# Suppression of a cooperative Jahn–Teller distortion by a transverse splitting

## Statement

Consider a crystal whose ions each have an electronic doublet coupled to a symmetry-lowering strain. Under the premises listed below, each ion is described in equilibrium by the Hamiltonian

$$H=-\Delta\,\sigma_x-J\langle\sigma_z\rangle\,\sigma_z . \tag{1}$$

The Pauli matrices $\sigma_x$ and $\sigma_z$ act within the doublet and have eigenvalues $\pm1$. The energy $J>0$ measures the Jahn–Teller coupling, and $2\Delta\ge0$ is the splitting of the doublet in the undistorted crystal. The thermal average $\langle\sigma_z\rangle$ is proportional to the strain and serves as the order parameter. The levels of (1) are $\pm W$, with

$$W^2=\Delta^2+J^2\langle\sigma_z\rangle^2 . \tag{2}$$

**(a) Distorted phase.** Below the temperature $T_0=J/k_B$ the equation

$$W_0=J\tanh\frac{W_0}{k_BT} \tag{3}$$

has one positive root $W_0(T)$. The crystal is distorted if $T<T_0$ and $\Delta<W_0(T)$, and undistorted otherwise. In the distorted phase

$$W=W_0(T),\qquad \langle\sigma_z\rangle=\pm\frac{\sqrt{W_0^2-\Delta^2}}{J}. \tag{4}$$

**(b) Level splitting.** At fixed temperature, the splitting $2W$ is independent of $\Delta$ throughout the distorted phase.

**(c) Transition temperature.** For $0<\Delta<J$ the distortion sets in continuously on cooling through the temperature $T_D$ given by

$$k_BT_D=\frac{\Delta}{\operatorname{artanh}(\Delta/J)}, \tag{5}$$

which falls from $T_0$ at $\Delta\to0$ to zero at $\Delta\to J$.

**(d) Critical field.** For $\Delta\ge J$ there is no distortion at any temperature. If the splitting is a Zeeman splitting, $2\Delta=g\mu_BB$, the distortion is therefore absent at and above the field

$$B_c=\frac{2J}{g\mu_B}. \tag{6}$$

## Premises

1. The crystal is tetragonal and contains $N$ equivalent ions. Each ion has one doublet, and all other electronic levels are left out. The doublet is of non-Kramers type: the antiunitary time-reversal operator $\Theta$ maps it onto itself with $\Theta^2=+1$.
2. A magnetic field $B\ge0$ acts along the tetragonal axis $c$ through the term $-\mu_cB$. Within the doublet the moment operator $\mu_c$, which is odd under time reversal, has eigenvalues $\pm\tfrac12g\mu_B$. Here $\mu_B$ is the Bohr magneton and $g>0$ is a constant.
3. One symmetry-lowering strain $\varepsilon$ costs the elastic energy $\tfrac12K\varepsilon^2$ per ion, with a constant $K>0$. It couples to each doublet through a term $\varepsilon V$. The Hermitian operator $V$ is nonzero, traceless, even under time reversal and independent of $B$.
4. The strain is uniform, static and classical, and no external stress acts. The ions interact through this strain and in no other way. In equilibrium $\varepsilon$ minimises the free energy at given $T$ and $B$.

Premise 4 makes the theory a mean-field theory, since every ion sees the same strain and that strain does not fluctuate. The results hold for the system defined by these four premises. We write $\beta=1/k_BT$, and $T=0$ is understood as the limit $\beta\to\infty$.

## Proof

### 1. The field is transverse to the distortion

Let $|+\rangle$ be the state of the doublet with moment $+\tfrac12g\mu_B$, and define $|-\rangle=\Theta|+\rangle$. Because $\mu_c$ is odd under time reversal, $|-\rangle$ has moment $-\tfrac12g\mu_B$ and is orthogonal to $|+\rangle$. The Zeeman term is thus

$$-\mu_cB=-\Delta\,\big(|+\rangle\langle+|-|-\rangle\langle-|\big),\qquad \Delta=\tfrac12g\mu_BB . \tag{7}$$

An antiunitary operator obeys $\langle a|b\rangle=\langle\Theta b|\Theta a\rangle$. Applied to the matrix elements of the Hermitian, time-even operator $V$, this gives

$$\langle+|V|+\rangle=\langle-|V|-\rangle,\qquad \langle+|V|-\rangle=\Theta^2\,\langle+|V|-\rangle .$$

The first relation and the vanishing trace make both diagonal elements zero. The second would remove the off-diagonal element as well if $\Theta^2$ were $-1$, but it imposes no condition for $\Theta^2=+1$.

Multiplying $|+\rangle$ by $e^{i\theta}$ multiplies $|-\rangle$ by $e^{-i\theta}$ and the off-diagonal element by $e^{-2i\theta}$. We choose $\theta$ so that this element equals $-\eta$ with $\eta>0$. Then

$$\varepsilon V=-\eta\varepsilon\,\big(|+\rangle\langle-|+|-\rangle\langle+|\big). \tag{8}$$

Now take as basis the states $(|+\rangle+|-\rangle)/\sqrt2$ and $(|+\rangle-|-\rangle)/\sqrt2$. The bracket in (8) has the eigenvalues $+1$ and $-1$ on them, so it is $\sigma_z$. The bracket in (7) interchanges them, so it is $\sigma_x$. The electronic Hamiltonian of one ion at a given strain becomes

$$H=-\Delta\,\sigma_x-\eta\varepsilon\,\sigma_z . \tag{9}$$

Field and strain couple to anticommuting operators. This is the sense in which the Zeeman splitting is transverse.

### 2. Levels and thermal averages at a given strain

Introduce a reduced strain $m$ and the energy $J$ by

$$m=\frac{K\varepsilon}{\eta},\qquad J=\frac{\eta^2}{K}.$$

Then $\eta\varepsilon=Jm$ and $\tfrac12K\varepsilon^2=\tfrac12Jm^2$. Since $\sigma_x^2=\sigma_z^2=1$ and $\sigma_x\sigma_z+\sigma_z\sigma_x=0$, the square of (9) is a multiple of the unit matrix:

$$H^2=W^2,\qquad W=\sqrt{\Delta^2+J^2m^2}. \tag{10}$$

As $H$ is traceless, its eigenvalues are $-W$ and $+W$. Summing the even and odd powers in the exponential series separately gives

$$e^{-\beta H}=\cosh\beta W-\frac{H}{W}\sinh\beta W .$$

The trace of this operator is the partition function of one ion, $Z=2\cosh\beta W$. The averages $\langle\sigma_i\rangle=\operatorname{Tr}(\sigma_ie^{-\beta H})/Z$ follow from $\operatorname{Tr}\sigma_i=0$ and $\operatorname{Tr}\sigma_i\sigma_j=2\delta_{ij}$:

$$\langle\sigma_z\rangle=Jm\,\phi(W),\qquad \langle\sigma_x\rangle=\Delta\,\phi(W),\qquad \phi(W)=\frac{\tanh\beta W}{W}. \tag{11}$$

At $W=0$ we set $\phi(0)=\beta$ by continuity.

### 3. Free energy and self-consistency

At a given strain the ions are independent, so the free energy per ion is the elastic energy plus $-k_BT\ln Z$:

$$f(m)=\tfrac12Jm^2-k_BT\ln\big(2\cosh\beta W\big). \tag{12}$$

With $\partial W/\partial m=J^2m/W$ from (10), its derivative is

$$\frac{\partial f}{\partial m}=Jm\,\big[1-J\phi(W)\big]=J\big(m-\langle\sigma_z\rangle\big). \tag{13}$$

At every stationary point, therefore, $m=\langle\sigma_z\rangle$. Substituting $\eta\varepsilon=J\langle\sigma_z\rangle$ into (9) and (10) yields (1) and (2).

Equation (13) admits two kinds of stationary point. One is the undistorted state $m=0$. The other has $m\ne0$ and $J\phi(W)=1$, which is equation (3). It remains to find which of them has the lower free energy.

### 4. The stable solution

The function $\phi$ decreases strictly for $W>0$. Indeed, with $x=\beta W$,

$$\frac{d}{dx}\frac{\tanh x}{x}=\frac{2x-\sinh2x}{2x^2\cosh^2x}<0,$$

because $\sinh2x>2x$ for $x>0$. Thus $J\phi(W)$ falls from $\beta J$ at $W=0$ to zero at $W\to\infty$. It passes through 1 at a positive $W$ once if $\beta J>1$, and not at all if $\beta J\le1$. This proves that (3) has one positive root $W_0$ for $T<T_0$ and none for $T\ge T_0$.

Since $f$ is even in $m$, it suffices to consider $m\ge0$. As $m$ grows from zero, $W$ grows from $\Delta$ without bound. The square bracket in (13) then increases strictly from $1-J\phi(\Delta)$ towards 1, and there are two cases.

- If $J\phi(\Delta)\le1$, the bracket is positive for all $m>0$. The free energy rises with $|m|$, and the equilibrium state is $m=0$.
- If $J\phi(\Delta)>1$, the bracket is negative at small $m$ and changes sign once, at $W=W_0$. The free energy first falls and then rises. The point $m=0$ is a local maximum, and the two points with $W=W_0$ are the global minima. They describe distortions of equal size and opposite sign.

Because $\phi$ decreases, the condition $J\phi(\Delta)>1$ is equivalent to $T<T_0$ together with $\Delta<W_0(T)$. Solving $W_0^2=\Delta^2+J^2m^2$ for $m$ gives (4). This proves (a).

### 5. The splitting in the distorted phase

Equation (3) contains $J$ and $T$ but not $\Delta$. Its root, and with it the splitting $2W=2W_0(T)$, is therefore the same for every $\Delta<W_0(T)$, which proves (b). When the field is raised at fixed temperature, the strain relaxes so that $J^2m^2$ loses as much as $\Delta^2$ gains. Once the strain has reached zero, (10) gives $W=\Delta$, and the splitting is the Zeeman splitting $g\mu_BB$.

The field, measured by $\Delta/J$, is varied in the figure at the fixed temperature $T/T_0$ = 0.50, and the curves show the splitting $2W$ with its two contributions $2\Delta$ and $2J|\langle\sigma_z\rangle|$, which add in quadrature by (2). The Jahn–Teller contribution falls as the Zeeman contribution rises, so that $2W$ stays at 1.92 $J$. At $\Delta/J=W_0/J$ = 0.958 the distortion vanishes, and the splitting joins the Zeeman line with a kink.

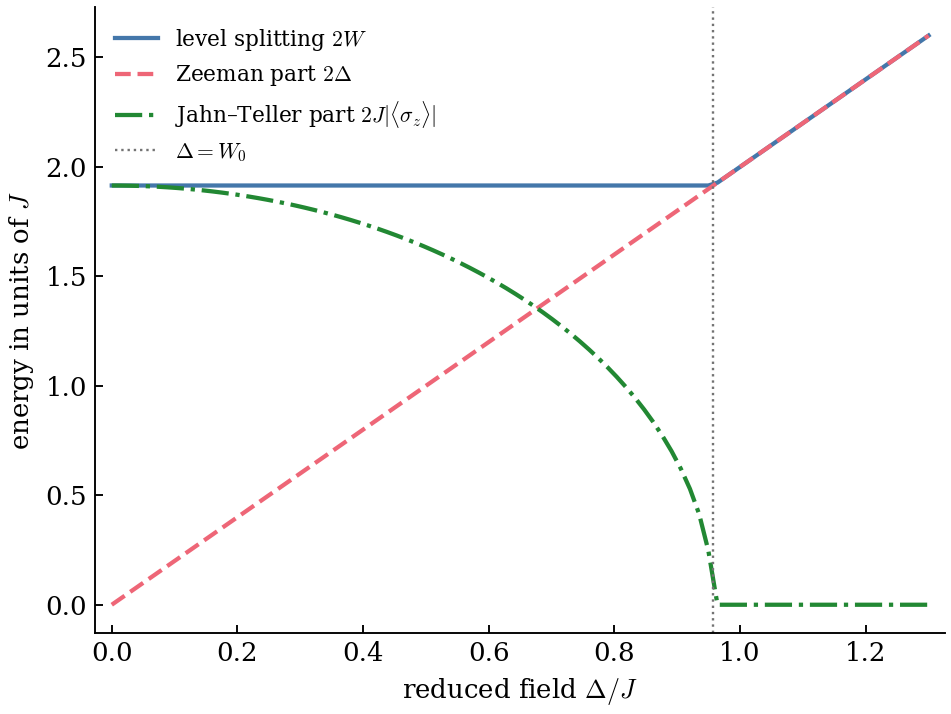

Inserting $\phi(W_0)=1/J$ into (11) gives, in the distorted phase,

$$\langle\sigma_x\rangle=\frac{\Delta}{J},\qquad \langle\sigma_x\rangle^2+\langle\sigma_z\rangle^2=\frac{W_0^2}{J^2}. \tag{14}$$

The field thus turns the vector $(\langle\sigma_x\rangle,\langle\sigma_z\rangle)$ towards the $x$ direction without changing its length. The magnetic moment per ion,

$$\langle\mu_c\rangle=\tfrac12g\mu_B\langle\sigma_x\rangle=\frac{g^2\mu_B^2B}{4J}, \tag{15}$$

is linear in the field and independent of temperature in this phase.

Substituting (4) into (12) gives the equilibrium free energy of the distorted phase,

$$f_{\min}=\frac{W_0^2}{2J}-k_BT\ln\big(2\cosh\beta W_0\big)-\frac{\Delta^2}{2J}. \tag{16}$$

The first two terms depend on temperature but not on field, and the last on field but not on temperature. Hence the entropy $-\partial f_{\min}/\partial T$ and the heat capacity at constant field are also independent of $\Delta$ within the distorted phase.

### 6. The phase boundary

Equation (3) implies $W_0<J$. With $u=W_0/J$ it can be inverted to read

$$\frac{T_0}{T}=\frac{\operatorname{artanh}u}{u}=1+\frac{u^2}{3}+\frac{u^4}{5}+\dots \tag{17}$$

The right-hand side increases strictly from 1 to infinity as $u$ runs from 0 to 1. Consequently $W_0(T)$ is continuous and decreases strictly, from $J$ at $T=0$ to zero at $T_0$.

For $0<\Delta<J$ there is then one temperature $T_D$ at which $W_0(T_D)=\Delta$, and the condition $\Delta<W_0(T)$ for a distortion is equivalent to $T<T_D$. Setting $u=\Delta/J$ in (17) gives (5). By (4), the order parameter tends continuously to zero as $T$ rises to $T_D$. This proves (c).

For $\Delta\ge J$ the condition $\Delta<W_0(T)$ cannot be met at any temperature, since $W_0\le J$. Putting $\Delta=J$ in (7) gives (6), which proves (d). At a temperature between 0 and $T_0$ the distortion already vanishes at the smaller field

$$B_D(T)=\frac{2W_0(T)}{g\mu_B}=B_c\,\frac{W_0(T)}{J}. \tag{18}$$

In terms of the reduced field $b=\Delta/J=B/B_c$, the boundary is $T_D/T_0=b/\operatorname{artanh}b$. Its form at small $b$ follows from the reciprocal of the series (17), and its form near $b=1$ from $\operatorname{artanh}b=\tfrac12\ln[(1+b)/(1-b)]$:

$$\frac{T_D}{T_0}=1-\frac{b^2}{3}-\frac{4b^4}{45}+O(b^6),\qquad \frac{T_D}{T_0}\sim\frac{2}{\ln[2/(1-b)]}\quad(b\to1).$$

### 7. The origin of the threshold

At $T=0$ the free energy (12) reduces to the elastic energy plus the energy of the lower level:

$$E(m)=\tfrac12Jm^2-\sqrt{\Delta^2+J^2m^2}.$$

For $\Delta=0$ the electronic term is $-J|m|$. It is linear in the distortion and outweighs the quadratic elastic cost at small $|m|$ for any $J>0$, which is the Jahn–Teller instability. For $\Delta>0$ the crossing of the two levels at $m=0$ is avoided, and the electronic gain begins at second order:

$$E(m)=-\Delta+\tfrac12J\Big(1-\frac{J}{\Delta}\Big)m^2+O(m^4).$$

Gain and cost are now of the same order in $m$, and the gain prevails for $\Delta<J$. In that range (4) with $W_0=J$ gives $|m|=\sqrt{1-b^2}$, and the distortion lowers the energy per ion by

$$E(0)-E_{\min}=\frac{(J-\Delta)^2}{2J}.$$

At finite temperature the same competition determines the isothermal stiffness of the undistorted phase. Differentiating (13) at $m=0$ and using $\partial/\partial\varepsilon=(K/\eta)\,\partial/\partial m$ gives

$$K_{\mathrm{eff}}=\frac{\partial^2f}{\partial\varepsilon^2}\bigg|_{\varepsilon=0}=K\Big[1-\frac{J}{\Delta}\tanh\frac{\Delta}{k_BT}\Big]. \tag{19}$$

This stiffness vanishes on the boundary (5) and is positive at every temperature for $\Delta>J$.

## Numerical illustration: a model for TmVO₄ in a field along c

Let TmVO₄ in a field along $c$ be represented by a model crystal that obeys premises 1–4, with the assumed parameters $J/k_B$ = 2.0 K and $g$ = 10. The numbers that follow are those of the model, not of the compound.

The coupling energy is $J$ = 0.172 meV, and the zero-field transition lies at $T_0$ = 2.0 K. Equation (6) gives the critical field $B_c$ = 0.595 T.

At the temperature $T$ = 1.0 K, the positive root of (3) is $W_0/J$ = 0.9575. The splitting in the distorted phase is then $2W_0$ = 0.330 meV, and by (18) the distortion vanishes at $B_D$ = 0.570 T. The table gives the order parameter from (4), the two contributions to the splitting and their combination (2), all at this temperature. The last column is the transition temperature (5) for each field.

| $B$ (T) | $\lvert\langle\sigma_z\rangle\rvert$ | $2\Delta$ (meV) | $2J\lvert\langle\sigma_z\rangle\rvert$ (meV) | $2W$ (meV) | $T_D$ (K) |
|---|---|---|---|---|---|
| 0 | 0.958 | 0 | 0.330 | 0.330 | 2.00 |
| 0.20 | 0.897 | 0.116 | 0.309 | 0.330 | 1.92 |
| 0.40 | 0.682 | 0.232 | 0.235 | 0.330 | 1.65 |
| 0.55 | 0.253 | 0.318 | 0.087 | 0.330 | 1.15 |
| 0.70 | 0 | 0.405 | 0 | 0.405 | no transition |

The first four rows lie below $B_D$. Across them the distortion falls to 26 per cent of its zero-field value while the splitting stays fixed. At 0.40 T the moment (15) is 3.36 $\mu_B$ per ion, and it keeps this value at all temperatures below 1.65 K.

The last row lies above $B_c$, so at this field the model crystal remains tetragonal down to $T=0$. Its splitting is the Zeeman splitting, and at 1.0 K its stiffness (19) is reduced to $K_{\mathrm{eff}}/K$ = 0.165.